## The wrong attempt

**Student:** You marked my cross-section as wrong. I would like to see where it fails.

**Lecturer:** It is wrong, and so is the trap density that came with it. Take me through the attempt.

**Student:** The sample is a model of homoepitaxial n-type GaN at $T$ = 300 K with $\rho$ = 10⁶ dislocations per cm². The free-electron density $n$ = 10¹⁶ cm⁻³ and the effective mass $m^*$ = 0.2 $m_e$ are assumed. I define the thermal speed as $v=\sqrt{3k_BT/m^*}$, which is 2.61 × 10⁷ cm/s.

The traps start empty, a pulse of length $t$ fills them, and the reading is the number $n_T(t)$ of trapped electrons per volume. The readings are noise-free values generated from the model, without emission. I took independent point defects of density $N_T$ and cross-section $\sigma$:

$$\frac{dn_T}{dt}=\sigma v n\,(N_T-n_T), \tag{1}$$

$$n_T=N_T\left(1-e^{-t/\tau}\right),\qquad \frac1\tau=\sigma v n. \tag{2}$$

With $y=e^{-t/\tau}$, pulses of length $t$ and $2t$ give $n_1=N_T(1-y)$ and $n_2=N_T(1-y^2)$. Solving for the two parameters,

$$\sigma_{\rm fit}=\frac{1}{vnt}\ln\frac{n_1}{n_2-n_1},\qquad N_{\rm fit}=\frac{n_1^2}{2n_1-n_2}. \tag{3}$$

For $t$ = 1 µs I get the answer you marked wrong: $\sigma_{\rm fit}$ = 1.03 × 10⁻¹⁷ cm² and $N_{\rm fit}$ = 2.21 × 10¹² cm⁻³. But my curve passes through both points.

## The symptom

**Lecturer:** You fitted two parameters to two points, so that tests nothing. Repeat the fit with longer pulses.

| $t$ (µs) | $n_1$ (cm⁻³) | $n_2-n_1$ (cm⁻³) | $\sigma_{\rm fit}$ (cm²) |
|---|---|---|---|
| 1 | 2.06 × 10¹² | 1.41 × 10¹¹ | 1.03 × 10⁻¹⁷ |
| 10 | 2.53 × 10¹² | 1.41 × 10¹¹ | 1.11 × 10⁻¹⁸ |
| 100 | 2.99 × 10¹² | 1.41 × 10¹¹ | 1.17 × 10⁻¹⁹ |

**Student:** The cross-section falls by a factor of 87.8. And the last two readings exceed the trap density I fitted first.

**Lecturer:** Yet $\sigma$ in (1) is a constant of the defect, and $N_T$ is a ceiling. Now look at the third column. Your exponential predicts $n_2-n_1=N_Ty(1-y)$, which tends to zero for long pulses. Here each doubling adds the same amount, as it does for a logarithm.

## The faulty line

**Student:** I can find no mistake in the algebra.

**Lecturer:** Equations (2) and (3) follow correctly. The faulty line is (1). It says that the electron density at an empty trap stays equal to $n$, so that capture slows because empty traps run out. In this sample the traps lie along dislocations, and the electrons already captured repel the next one.

**Student:** Even after the longest pulse, 200 µs, $n_T/n$ is 3.13 × 10⁻⁴. How can so little charge matter?

**Lecturer:** That ratio is an average over the crystal, and it lets us keep $n$ constant in the bulk. The charge is concentrated on lines about $\rho^{-1/2}$ = 10 µm apart. The barrier at a line is set by its charge per length.

## The mended derivation

**Lecturer:** Let $N$ be the number of captured electrons per unit length of a straight line, so that $n_T=\rho N$. Assume one single-electron state every $b$ = 0.5 nm, with cross-section $\sigma_0$ = 10⁻¹⁵ cm² when the line is uncharged. Spread the charge $-qN$ per length uniformly over a core of assumed radius $r_0$ = 1 nm, where $q$ is the elementary charge. Put the compensating charge on a coaxial cylinder of assumed fixed radius $r_s$ = 100 nm.

Treat the medium as isotropic, with permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. For $\varepsilon_r$ take 10.4, the compiled static value along the c axis (Ioffe Institute).

By Gauss's law the field between the two radii has magnitude $qN/(2\pi\varepsilon r)$. An electron at the core therefore has a potential energy, relative to the bulk, of

$$\Phi=\frac{q^2N}{2\pi\varepsilon}\ln\frac{r_s}{r_0}=k_BT\,aN,\qquad a=\frac{q^2\ln(r_s/r_0)}{2\pi\varepsilon k_BT}. \tag{4}$$

The length $a$ is 49.3 nm. Take the free electrons to be nondegenerate and in equilibrium with the bulk, so that their density at the core is $ne^{-aN}$. There are $1/b-N$ empty states per length, and hence

$$\frac{dN}{dt}=R_0\,(1-bN)\,e^{-aN},\qquad R_0=\frac{\sigma_0vn}{b}. \tag{5}$$

While the states are far from full, replace $1-bN$ by 1. Then $d(e^{aN})/dt=aR_0$, and with $N(0)=0$,

$$\boxed{N(t)=\frac1a\ln(1+aR_0t)} \tag{6}$$

This law generated your readings. Its time scale $t_0=1/(aR_0)$ is 38.8 ps. For $t\gg t_0$, each doubling adds $(\rho/a)\ln2$ = 1.41 × 10¹¹ cm⁻³ to $n_T$, which is the third column.

**Student:** You have just dropped the saturation factor, the very effect I kept. Why is that allowed?

**Lecturer:** We can bound it. Let $N_b$ solve the full equation (5), and let $f=bN(t)$ be the filled fraction from (6) at the end of the pulse. Saturation slows capture, so $N_b\le N$, and throughout the pulse $d(e^{aN_b})/dt\ge aR_0(1-f)$. Integration gives

$$e^{aN_b}\ge1+(1-f)\frac{t}{t_0}\ge(1-f)\,e^{aN},$$

so $N-N_b\le-\ln(1-f)/a$. At the longest pulse $f$ = 0.157, and saturation would lower the reading by at most 1.1 percent.

**Student:** And if the states do emit?

**Lecturer:** An emission rate $e_n$ per trapped electron adds $-e_nN$ to (5). Evaluated on (6), its ratio to the capture term is $e_n(t+t_0)\ln(1+t/t_0)$. Leaving it out at the longest pulse requires $e_n$ to be much less than 320 s⁻¹.

**Student:** Then how do I get a cross-section?

**Lecturer:** Plot $n_T$ against $\ln t$. For $t\gg t_0$ it is the straight line $n_T=s\ln(t/t_0)$, with slope $s=\rho/a$. The values of $n_1$ in the first and last rows give $s$ = 2.03 × 10¹¹ cm⁻³, and the line extrapolates to zero at 38.8 ps. The definitions of $R_0$ and $t_0$ then give

$$\sigma_0=\frac{b\,s}{\rho\,v\,n\,t_0}, \tag{7}$$

or 1.00 × 10⁻¹⁵ cm², which recovers the assumed value. The curve fixes $a$ and $R_0$, and thus the ratio $\sigma_0/b$. You must supply $b$ separately.

How can an exponential pass through both of its readings and still be wrong? The plot shows $n_T$ from (6) for our sample on a logarithmic time axis, with the six readings and your fits (2) for $t$ = 1, 10 and 100 µs. Each fit meets the curve at its own pair of readings, but falls far below it for much shorter pulses and levels off for longer ones, while (6) keeps climbing along the straight line that extrapolates to zero at $t_0$ = 38.8 ps.

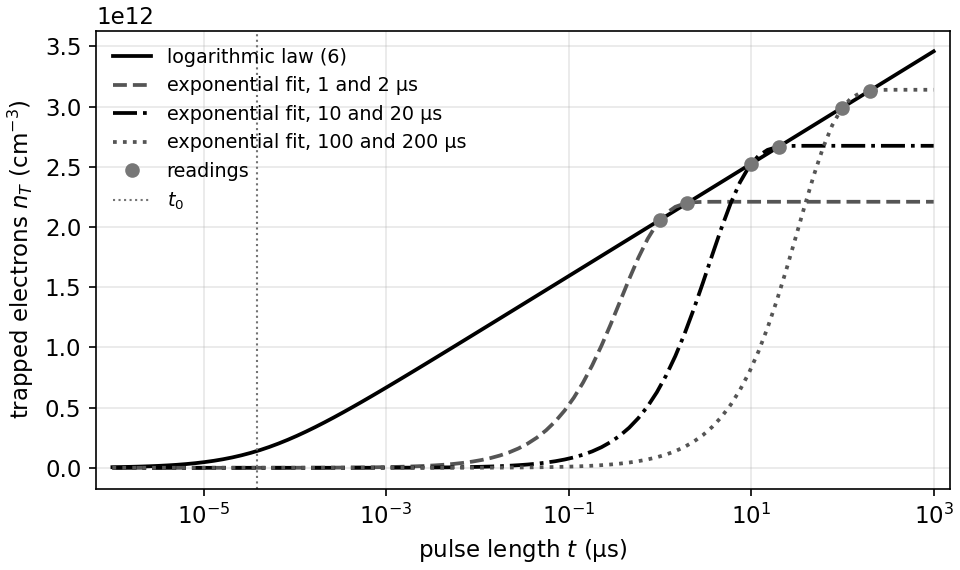

## The size of the error

**Student:** How far off was I?

**Lecturer:** Insert (6) into your formula (3) and write $x=t/t_0$. Since $\sigma_0vn=b/(at_0)$,

$$\frac{\sigma_{\rm fit}}{\sigma_0}=\frac{a}{b\,x}\,\ln\frac{\ln(1+x)}{\ln\dfrac{1+2x}{1+x}}. \tag{8}$$

For large $x$ the last factor approaches $\ln(\ln x/\ln2)$, which varies slowly. Your $\sigma_{\rm fit}$ is thus $1/(vnt)$ times a number that moves from 2.68 to 3.06 across the table. It mainly reports the pulse length you chose.

At 1 µs your cross-section is too small by a factor of 97.3, and at 100 µs by a factor of 8500. Your first trap density is too small by a factor of 9.05, since the model has $\rho/b$ = 2.00 × 10¹³ states per cm³.

**Student:** Would fewer dislocations or much shorter pulses rescue the fit?

**Lecturer:** The density $\rho$ has cancelled from (8), so fewer lines give a smaller signal with the same error factor. As $x\to0$, the last factor in (8) behaves as $x$, and the ratio tends to $a/b$ = 98.7. The cross-section then comes out too large, because the fit reads the rise of the barrier as the filling of all the traps.

**Student:** Could I at least call my number an effective cross-section that includes the barrier?

**Lecturer:** That quantity is $\sigma_0e^{-aN}=\sigma_0/(1+x)$. At 1 µs the barrier is 0.263 eV and the effective cross-section is 3.88 × 10⁻²⁰ cm². Your fit exceeds it by a factor of 265.

These factors belong to the model and its assumed parameters. Equation (6) rests on an initially empty line, a constant bulk density of equilibrium nondegenerate electrons, a barrier linear in $N$, states far from full and negligible emission.